Dear colleague,

In lightly doped, weakly compensated Si:B the random electric field depends on where the ionised acceptors sit. If each compensating donor holds its ionised acceptor close by, the sources are dipoles, and the field magnitude $F$ follows
\begin{equation}
P(F)=\frac{4}{\pi}\,\frac{F_0F^2}{(F^2+F_0^2)^2},
\qquad F_0\propto K N_A^{2/3}.
\label{law}
\end{equation}
Below I derive this law and its prefactor, compare it with the field of uncorrelated charges, and find the temperature at which the pairs come apart.

\textbf{Premises and conventions.} I use SI units, $e>0$, and write $k_B$ for Boltzmann's constant.

(i) Boron acceptors of density $N_A$ and donors of density $N_D=KN_A$, with $K<1/2$, are placed independently and uniformly at random. All donors are positively charged and there are no holes in the valence band, so neutrality requires $N_D$ negatively charged acceptors.

(ii) In the bound state the charged acceptor belonging to a donor is the one nearest to it. Different pairs are treated as independent, each with its own partner.

(iii) The impurities are point charges in a continuum of static dielectric constant $\kappa$. With
\begin{equation}
b=\frac{e}{4\pi\varepsilon_0\kappa}
\end{equation}
a single charge gives a field of magnitude $b/r^2$.

(iv) The field is taken at a point chosen without regard to the impurity positions, and no external field is applied.

\textbf{The size of a pair.} The probability that no acceptor lies within $r$ of a donor is $\exp(-4\pi N_Ar^3/3)$. The nearest one therefore has the distance density
\begin{equation}
g(r)=4\pi N_A r^2\exp\!\left(-\tfrac{4}{3}\pi N_A r^3\right).
\end{equation}
With $v=4\pi N_Ar^3/3$, which is exponentially distributed with mean 1, the mean separation is
\begin{equation}
\bar r=\Gamma\!\left(\tfrac43\right)\left(\frac{3}{4\pi N_A}\right)^{1/3}
=0.554\,N_A^{-1/3}.
\label{rbar}
\end{equation}
The dipole moment is $p=er$, with mean $e\bar r$ and a direction distributed isotropically.

\textbf{From many pairs to one integral.} Let $\mathbf E$ be the field of one pair whose midpoint is at $\mathbf R$ relative to the test point. The midpoints are uniformly distributed, because each is a donor position shifted by an independent random vector. For $M$ pairs in a volume $V$, the characteristic function of the total field is the $M$th power of the one-pair average. Reversing a pair reverses $\mathbf E$, so the sine part averages to zero. With $M/V=N_D$ and $V\to\infty$,
\begin{equation}
A(\mathbf k)=\left\langle e^{i\mathbf k\cdot\mathbf F}\right\rangle
=\exp\!\left[-N_D\int d^3R\,
\left\langle 1-\cos(\mathbf k\cdot\mathbf E)\right\rangle\right],
\label{campbell}
\end{equation}
where the brackets inside the exponent average over the separation and orientation of the pair.

\textbf{Why point dipoles suffice as $K\to0$.} Set $\mathbf k=\mathbf q/F_0$ with $\mathbf q$ fixed and $F_0\propto K$, and rescale $\mathbf R=K^{-1/3}\mathbf s$. Then $N_D\,d^3R=N_A\,d^3s$, and at fixed $\mathbf s$ and $r$ the ratio of the pair's field to $F_0$ tends to that of a point dipole.

To exchange limit and integral, split space at $R=2r$. Since $1-\cos w\le2$, the inner region contributes to the exponent at most
\begin{equation}
2N_D\,\frac{4\pi}{3}\left\langle(2r)^3\right\rangle
=2^4\,\frac{N_D}{N_A}=2^4K,
\end{equation}
because $\langle 4\pi N_Ar^3/3\rangle=1$. This vanishes with $K$, for the true pair and for the point dipole alike.

In the outer region every point of the segment joining the two charges is at least $3R/4$ from the test point. The gradient of a Coulomb field at distance $d$ has norm at most $2b/d^3$, so
\begin{equation}
|\mathbf E|\le 2\left(\tfrac43\right)^3\frac{br}{R^3}.
\end{equation}
With $1-\cos w\le\min(2,w^2/2)$, the rescaled integrand is bounded by $\min(2,Cq^2r^2/s^6)$, where $C$ does not depend on $K$. The integral of this bound over $\mathbf s$ is proportional to $qr$, whose mean is finite. Dominated convergence then gives the dipole result. Law (\ref{law}) is thus the limit $K\to0$ at fixed $F/F_0$, under the stated premises.

\textbf{The radial integral.} Let $\mathbf n=\mathbf R/R$, let $\mathbf u$ be the unit vector along the dipole, and let $\hat{\mathbf k}=\mathbf k/k$. For a point dipole
\begin{equation}
\mathbf k\cdot\mathbf E=\frac{kbr}{R^3}\,a,
\qquad
a=3(\mathbf n\cdot\hat{\mathbf k})(\mathbf n\cdot\mathbf u)
-\mathbf u\cdot\hat{\mathbf k}.
\end{equation}
Substitute $t=kbr|a|/R^3$, for which $R^2\,dR$ becomes $kbr|a|\,dt/(3t^2)$ once the limits are put in ascending order:
\begin{equation}
4\pi\int_0^\infty R^2\,dR\left[1-\cos\frac{kbra}{R^3}\right]
=\frac{4\pi}{3}\,kbr|a|\int_0^\infty\frac{1-\cos t}{t^2}\,dt
=\frac{2\pi^2}{3}\,kbr|a|.
\label{radial}
\end{equation}
The last step uses integration by parts, which turns the integral into $\int_0^\infty(\sin t/t)\,dt=\pi/2$. The exponent is linear in $k$ because the dipole field falls as $R^{-3}$ while volume grows as $R^3$.

\textbf{The angular average.} Write $a=\mathbf u\cdot\mathbf v$ with $\mathbf v=3(\mathbf n\cdot\hat{\mathbf k})\mathbf n-\hat{\mathbf k}$. For $x=\mathbf n\cdot\hat{\mathbf k}$,
\begin{equation}
|\mathbf v|^2=9x^2-6x^2+1=1+3x^2.
\end{equation}
Averaging $|\mathbf u\cdot\mathbf v|$ over the isotropic $\mathbf u$ gives $|\mathbf v|/2$. Averaging over $\mathbf n$ then gives
\begin{equation}
\langle|a|\rangle=\frac12\int_0^1\sqrt{1+3x^2}\,dx
=\frac12\left[1+\frac{\ln(2+\sqrt3)}{2\sqrt3}\right].
\label{angle}
\end{equation}
The separation enters (\ref{radial}) linearly, so only its mean is needed. Combining (\ref{campbell}), (\ref{radial}) and (\ref{angle}),
\begin{equation}
A(k)=e^{-F_0k},\qquad
F_0=c_d\,N_D\,b\bar r,\qquad
c_d=\frac{\pi^2}{3}\left[1+\frac{\ln(2+\sqrt3)}{2\sqrt3}\right]=4.54.
\end{equation}
Inserting (\ref{rbar}) and $N_D=KN_A$,
\begin{equation}
F_0=2.52\;\frac{e}{4\pi\varepsilon_0\kappa}\,K N_A^{2/3}.
\label{F0}
\end{equation}

\textbf{Back to the field.} Since $A$ depends on $k$ alone, the inverse Fourier transform, multiplied by the shell area $4\pi F^2$, is
\begin{equation}
P(F)=\frac{2F}{\pi}\int_0^\infty k\sin(kF)\,A(k)\,dk.
\label{inverse}
\end{equation}
Differentiating $\int_0^\infty e^{-F_0k}\sin(kF)\,dk=F/(F^2+F_0^2)$ with respect to $F_0$ and changing the sign gives
\begin{equation}
\int_0^\infty k\sin(kF)\,e^{-F_0k}\,dk=\frac{2FF_0}{(F^2+F_0^2)^2},
\end{equation}
and (\ref{inverse}) becomes (\ref{law}). Its integral is
\begin{equation}
\int_0^FP(F')\,dF'=\frac2\pi\left[\arctan z-\frac{z}{1+z^2}\right],
\qquad z=\frac{F}{F_0},
\label{cdf}
\end{equation}
which tends to 1 as $F\to\infty$, so the law is normalised. Setting $dP/dF=0$ puts its maximum at $F=F_0$. At large $F$ the product $FP(F)$ falls as $1/F$, so the mean field of the limit law diverges logarithmically. I therefore measure a width by the inverse of the $k$ at which $A$ has fallen to $1/e$. For the dipole law this width is $F_0$.

\textbf{The uncorrelated reference.} Now place the donors and the charged acceptors independently, which gives charges of total density $n=2N_D$. The sign of a charge does not matter after averaging over directions, and $\cos(\mathbf k\cdot\mathbf E)$ averages to $\sin w/w$ with $w=kb/r^2$. Changing the variable from $r$ to $w$,
\begin{equation}
-\ln A_H=4\pi n\int_0^\infty r^2\,dr\left[1-\frac{\sin w}{w}\right]
=2\pi n(kb)^{3/2}\int_0^\infty\frac{w-\sin w}{w^{7/2}}\,dw.
\end{equation}
Three integrations by parts, whose boundary terms vanish, reduce the last integral to
\begin{equation}
\frac{8}{15}\int_0^\infty\frac{\cos w}{\sqrt w}\,dw
=\frac{8}{15}\sqrt{\frac{\pi}{2}}=\frac{4}{15}\sqrt{2\pi}.
\end{equation}
This is Holtsmark's law, $A_H=\exp[-(F_Hk)^{3/2}]$, with width
\begin{equation}
F_H=2\pi\left(\tfrac{4}{15}\right)^{2/3}b\,(2KN_A)^{2/3}.
\end{equation}
Dividing (\ref{F0}) by this,
\begin{equation}
\frac{F_0}{F_H}=0.609\,K^{1/3}.
\label{ratio}
\end{equation}
Binding the charges into pairs narrows the distribution by a factor proportional to $K^{1/3}$.

\textbf{When the pairs come apart.} For the thermal estimate I add a simpler premise. There are $N_D$ distinct ``near'' acceptors, one per donor, and $N_A-N_D$ ``remote'' ones. Charging a near acceptor costs less than charging a remote one by the single energy
\begin{equation}
E_b=\frac{eb}{\bar r},
\end{equation}
and all other interactions and the spread of $r$ are left out. Let $\lambda$ be the statistical weight of the charged state of a remote acceptor relative to its neutral state. The degeneracy of the neutral state is the same for both groups and is contained in $\lambda$. With $y=E_b/k_BT$, neutrality reads
\begin{equation}
K\,\frac{\lambda e^{y}}{1+\lambda e^{y}}
+(1-K)\,\frac{\lambda}{1+\lambda}=K.
\label{neutral}
\end{equation}

For $y\to0$ this gives $\lambda/(1+\lambda)=K$. Every acceptor is then charged with probability $K$, near or remote, and the uncorrelated reference is recovered. For $y\to\infty$ the near acceptors are all charged: if their occupation stayed below 1, $\lambda e^y$ would stay bounded, $\lambda$ would vanish, and the left side of (\ref{neutral}) would fall short of $K$.

I define the melting temperature $T_m$ by half occupation of the near acceptors, $\lambda e^y=1$. Equation (\ref{neutral}) becomes $(1-K)/(1+e^y)=K/2$, hence $e^y=2/K-3$ and
\begin{equation}
k_BT_m=\frac{E_b}{\ln(2/K-3)}.
\label{melt}
\end{equation}
In terms of $\varepsilon_A=ebN_A^{1/3}$, equation (\ref{rbar}) gives $E_b=1.81\,\varepsilon_A$. Since $\ln(2/K-3)=\ln(1/K)+\ln(2-3K)$, the logarithm approaches $\ln(1/K)$ in ratio as $K\to0$, so $k_BT_m$ scales as $\varepsilon_A/\ln(1/K)$. The logarithm is the entropy gained by a charge that can choose among many remote acceptors.

\textbf{Numbers for Si:B with $K=0.01$.} I assume an acceptor spacing $N_A^{-1/3}=100$ nm, that is, 1000 acceptors per cubic micrometre. For $\kappa$ I take the compiled value 11.7 (Ioffe Institute, 300 K) and assume that it holds at the temperatures below. The model then gives a mean pair separation of 55.4 nm and
\begin{equation}
F_0=3.10\ \mathrm{V/cm},\qquad
F_H=23.6\ \mathrm{V/cm},\qquad
\frac{F_0}{F_H}=0.131.
\end{equation}
By (\ref{cdf}), the dipole law puts a fraction 0.165 of the crystal at fields above $F_H$. For uncorrelated charges, integrating (\ref{inverse}) with $A_H$ gives 0.891. The binding energy is $E_b=2.22$ meV, and (\ref{melt}) places the half-dissociation of the pairs at $T_m=4.88$ K.

The curve for bound pairs drops at much lower fields than the one for uncorrelated charges. Each curve gives the fraction of the crystal where the field exceeds $F$, for $K=0.01$, $N_A^{-1/3}=100$ nm and $\kappa=11.7$. The vertical line marks $F_H$, where the two fractions are the 0.165 and 0.891 quoted above.

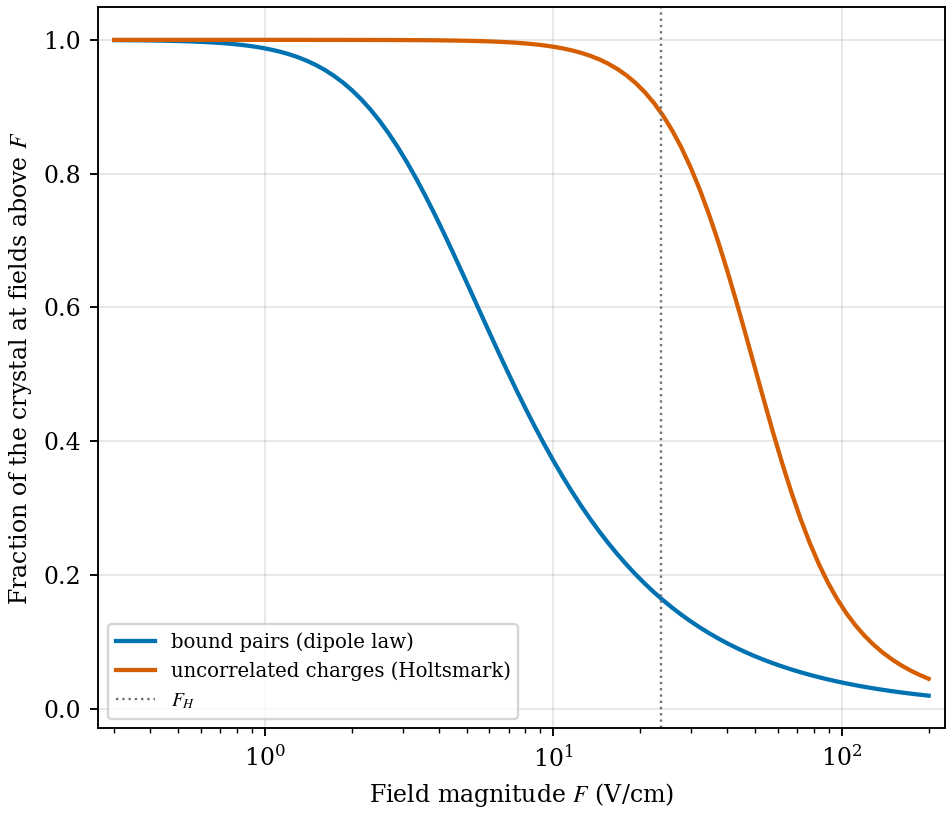

